Collisionless electron cyclotron heating in a magnetic field gradient

Problem

Electrons stream once, without collisions, through a zone in which the cyclotron frequency varies linearly with position and passes through the frequency of a right-hand rotating electric field of constant magnitude E_R.

(a) Find the mean energy that an electron gains in one passage.
(b) Find the power absorbed per unit area, and show that it is independent of the axial speed.
(c) Evaluate the results for a model chlorine etcher driven at 915 MHz with a field gradient of 0.1 T/m.

Solution

1. Premises and conventions

SI units are used. The electron has mass m and charge −e, with e > 0. The unit vectors x̂, ŷ, ẑ form a right-handed set, and i² = −1.

P1. Static field. In the zone −L ≤ z ≤ L the static magnetic field is B(z) ẑ with B > 0, and the cyclotron frequency is

ω_c(z) = eB(z)/m = ω + ω′z.   (1)

Here ω is the angular frequency of the wave, and ω′ = dω_c/dz = (e/m) dB/dz is a nonzero constant of either sign. Resonance occurs at z = 0, where the field is B_res = mω/e. A positive B throughout the zone requires L < ω/|ω′|.

P2. Wave field. The electric field in the zone is prescribed as

E = E_R (x̂ cos ωt + ŷ sin ωt).   (2)

It rotates in the right-hand sense about the static field, and E_R is the length of the vector at every instant and position. In this convention a linearly polarised field E₀ x̂ cos ωt, which is the sum of two counter-rotating fields of equal magnitude, has a right-hand part with E_R = E₀/2.

P3. Dynamics. The motion is nonrelativistic and collisionless. The forces retained are the electric force of (2) and the Lorentz force of the axial static field. The model omits the magnetic field of the wave, any axial electric field, and the mirror force due to the radial static field that accompanies a gradient.

P4. Electrons. The stream is steady and uniform across the area considered. Its density in the axial velocity interval dv_z is f(v_z) dv_z, and the total density n = ∫ f dv_z counts both directions of travel. Each electron has v_z ≠ 0 and crosses the zone once. At entry the direction of its transverse velocity is uniformly distributed, independently of its transverse speed, its axial velocity and the phase of the wave.

P5. Long zone. The half-length L is large compared with the resonance length ℓ defined in step 4. The final formulas are the limit ℓ/L → 0, and the difference at finite L is bounded in steps 5 and 6.

2. Equation of motion

By P3, Newton's law is m dv/dt = −e(E + v × B ẑ). Since v × B ẑ = B(v_y x̂ − v_x ŷ), its components are

dv_x/dt = −ω_c v_y − (eE_R/m) cos ωt,
dv_y/dt = ω_c v_x − (eE_R/m) sin ωt,
dv_z/dt = 0.

The axial velocity is therefore constant. Define the complex transverse velocity u = v_x + i v_y. Adding i times the second equation to the first gives

du/dt = iω_c u − (eE_R/m) exp(iωt).   (3)

For E_R = 0 the argument of u increases at the rate ω_c. The electron thus gyrates in the same sense as the field (2), and the two turn at the same rate at z = 0.

3. Integration along the path

Choose t = 0 as the instant at which the electron crosses z = 0, and turn the x and y axes so that the electric field points along x̂ at that instant. Equations (2) and (3) then keep their form. The position is z = v_z t, and the electron is in the zone for −T ≤ t ≤ T, with T = L/|v_z|. By (1) it experiences the cyclotron frequency

ω_c = ω + at,   a = ω′v_z.

The gyration phase accumulated since t = 0 is the time integral of this frequency,

Φ(t) = ωt + at²/2.

Put u = w exp(iΦ). Then du/dt = (dw/dt) exp(iΦ) + iω_c u, and the last term cancels the gyration term in (3). What remains is

dw/dt = −(eE_R/m) exp(−iat²/2).   (4)

The phase at²/2 is the angle by which free gyration has slipped relative to the field. It is stationary at t = 0, where successive increments of w add in the same direction. Integration across the zone gives the change

Δw = −(eE_R/m) ∫ from −T to T of exp(−iat²/2) dt.   (5)

This change is independent of the transverse velocity at entry, because that velocity does not appear on the right of (4).

4. The resonance integral

Reversing the sign of a turns the integral in (5) into its complex conjugate and leaves its modulus unchanged. It therefore suffices to evaluate it with |a| in place of a. The substitution s = t√(|a|/2) gives

|Δw| = (eE_R/m) √(2/|a|) |J(X)|,   (6)

where

J(X) = ∫ from −X to X of exp(−is²) ds,
X = T√(|a|/2) = L√(|ω′|/(2|v_z|)).

Introduce the tail integral

Q(X) = ∫ from X to ∞ of exp(−is²) ds.

The integrand is even in s, so J(X) = 2Q(0) − 2Q(X). With q = s²,

Q(X) = ∫ from X² to ∞ of exp(−iq)/(2√q) dq.

With the principal square root, this integrand is analytic for Re q > 0, and it decays exponentially as Im q → −∞. By Cauchy's theorem the path may be turned onto the ray q = X² − iξ with ξ ≥ 0. The closing arc at infinity contributes nothing by Jordan's lemma, since 1/√q tends to zero there. As dq = −i dξ on the ray,

Q(X) = −i exp(−iX²) ∫ from 0 to ∞ of exp(−ξ)/(2√(X² − iξ)) dξ.   (7)

Equation (7) also holds at X = 0, because a small arc around the origin contributes in proportion to the square root of its radius. There √(−iξ) = exp(−iπ/4)√ξ, and the remaining integral of exp(−ξ)/√ξ is Γ(1/2) = √π. Hence

2Q(0) = √π exp(−iπ/4).

For X > 0 the inequality |X² − iξ| ≥ X² in (7) gives |Q(X)| ≤ 1/(2X). Combining the two results,

J(X) = √π exp(−iπ/4) (1 − ε),   |ε| ≤ δ = 1/(√π X),   (8)

where ε = Q(X)/Q(0). Define the resonance time and the resonance length by

τ = √(2π/|ω′v_z|),   ℓ = |v_z|τ = √(2π|v_z|/|ω′|).   (9)

In these terms δ = ℓ/(πL), and (6) becomes

|Δw| = (eE_Rτ/m) |1 − ε|.   (10)

Under P5, ε tends to zero. The passage then changes w by as much as the field would in a time τ with no phase slip, as (4) shows on setting a = 0.

5. Energy gained in one passage: answer to (a)

The axial kinetic energy is constant, and |u| = |w|. Write the value of w at entry as v⊥ exp(iψ), where v⊥ is the transverse speed at entry, and let χ be the argument of Δw. The kinetic energy changes by

ΔK = (m/2)(|v⊥ exp(iψ) + Δw|² − v⊥²)
     = (m/2)|Δw|² + m v⊥|Δw| cos(ψ − χ).

An individual electron can gain or lose energy, according to the size and sign of the second term. The angle ψ differs from the direction of the transverse velocity at entry by Φ(−T), which is fixed for a given v_z. By P4, ψ is therefore uniformly distributed, and the cosine averages to zero for every v⊥. With (10), the mean gain in a zone of half-length L is

W_L = (e²E_R²τ²/(2m)) |1 − ε|².

Inserting τ² from (9) and taking the limit of P5 gives

W = π e²E_R²/(m|ω′||v_z|).   (11)

The mean gain is positive and independent of the initial transverse energy. At finite L we have W_L = W|1 − ε|². Since |1 − ε|² − 1 = −2 Re ε + |ε|², the bound in (8) yields

|W_L/W − 1| ≤ 2δ + δ².   (12)

6. Power absorbed per unit area: answer to (b)

Electrons in the interval dv_z cross the zone at the rate |v_z| f(v_z) dv_z per unit area. In a steady stream the mean energy stored in the zone is constant, so the power taken from the field equals the net kinetic energy carried out per unit time. Equation (11) contains |v_z|, so both directions of travel contribute with the same sign:

S = ∫ W |v_z| f(v_z) dv_z = (π e²E_R²/(m|ω′|)) ∫ f(v_z) dv_z.

The last integral is n. Under premises P1 to P5 the absorbed power per unit area is therefore

S = π n e²E_R²/(m |dω_c/dz|).   (13)

The axial speed has cancelled. The resonance time varies as 1/√|v_z|, so the energy per passage, which is proportional to τ², varies as 1/|v_z|. The rate of arrival varies as |v_z|. Their product is the same at every speed, and (13) holds for any distribution f allowed by the premises.

At finite L, the same integration applied to (12) shows that the absorbed power differs from (13) by a fraction no greater than the average of 2δ + δ², taken with the weight f/n.

Substituting dω_c/dz = (e/m) dB/dz gives the equivalent form

S = π n e E_R²/|dB/dz|.   (14)

At fixed n, E_R and gradient, neither the electron mass nor the wave frequency appears in S. They determine the field B_res at which the absorption takes place.

7. A travelling wave and its energy supply

Let the phase ωt in (2) be replaced by ωt − kz, with constant real k and with the forces of P3 unchanged. The exponent in (4) becomes −i(at²/2 + kv_z t). Completing the square gives

at²/2 + kv_z t = a(t − t₀)²/2 − at₀²/2,   t₀ = −k/ω′.

The constant term does not affect |Δw|. The stationary point moves to z₀ = −kv_z/ω′, where ω_c = ω − kv_z. If, for every axial velocity in the stream, z₀ lies inside the zone and its distance from each end is large compared with ℓ, the integral has the same limiting modulus as before, and (11) and (13) are unchanged.

A circularly polarised plane wave of magnitude E_R in vacuum carries the Poynting flux S₀ = ε₀cE_R², where ε₀ is the vacuum permittivity and c the speed of light. Division of (14) by this flux gives

S/S₀ = n/n*,   n* = ε₀c|dB/dz|/(πe).   (15)

If the field is supplied by a wave that arrives with the flux S₀, then (13) removes the fraction n/n* of that flux. For such a wave, the constant magnitude laid down in P2 requires n ≪ n*.

8. Numerical illustration: answer to (c)

The given frequency is 915 MHz and the given gradient is 0.1 T/m. The assumed parameters of the model are a field magnitude E_R = 300 V/m, an electron density n = 5 × 10¹³ m⁻³, a single axial speed |v_z| = 10⁶ m/s and a half-length L = 0.1 m. The results belong to this model. No property of chlorine enters them, because P3 excludes collisions with the gas.

The resonance condition and the gradient give

ω = 5.75 × 10⁹ s⁻¹,
B_res = mω/e = 32.7 mT,
|ω′| = (e/m)|dB/dz| = 1.76 × 10¹⁰ m⁻¹ s⁻¹.

The length ω/|ω′| = 0.327 m exceeds L, as P1 requires. From (9) and (11),

τ = 18.9 ns,
ℓ = 1.89 cm,
W = 2.83 eV.

The electron flux is n|v_z| = 5.00 × 10¹⁹ m⁻² s⁻¹. At twice the speed and the same density the flux doubles and the gain falls to 1.41 eV, so their product is unchanged.

For the finite zone, X = 9.38 and δ = 0.0602. By (12), W_L differs from W by at most 12.4 percent. Numerical evaluation of J(X) in (6) gives W_L/W = 0.916, which lies within this bound.

Step 5 bounds the effect of a finite zone by (12), and the figure compares these bounds with W_L/W as the half-length L is varied at |v_z| = 10⁶ m/s and a gradient of 0.1 T/m. The gain overshoots W most when L is close to the resonance length ℓ = 1.89 cm. In longer zones it oscillates about W, always between the bounds, with an amplitude that falls roughly as 1/L.

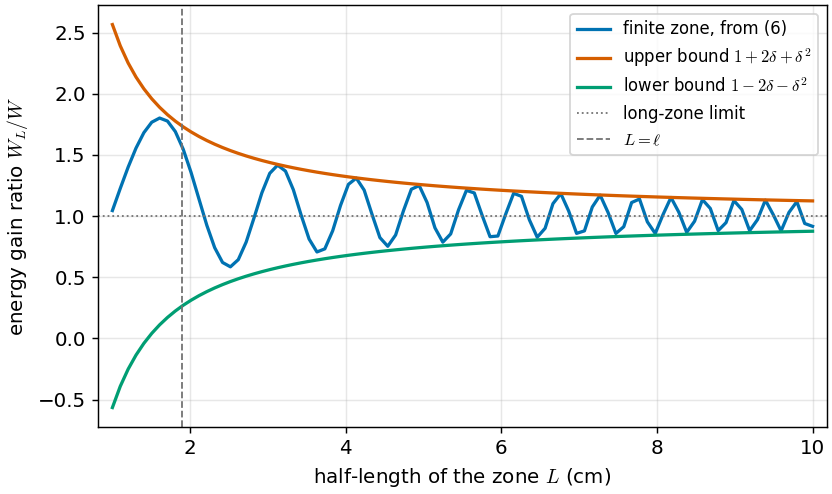

From (15), n* = 5.27 × 10¹⁴ m⁻³. The vacuum flux is S₀ = 239 W/m², and the absorbed fraction S/S₀ = 0.0948 is below one tenth at the assumed density.

In the long-zone limit, (13) gives the collisionless heating flux of the model as

S = 22.7 W/m².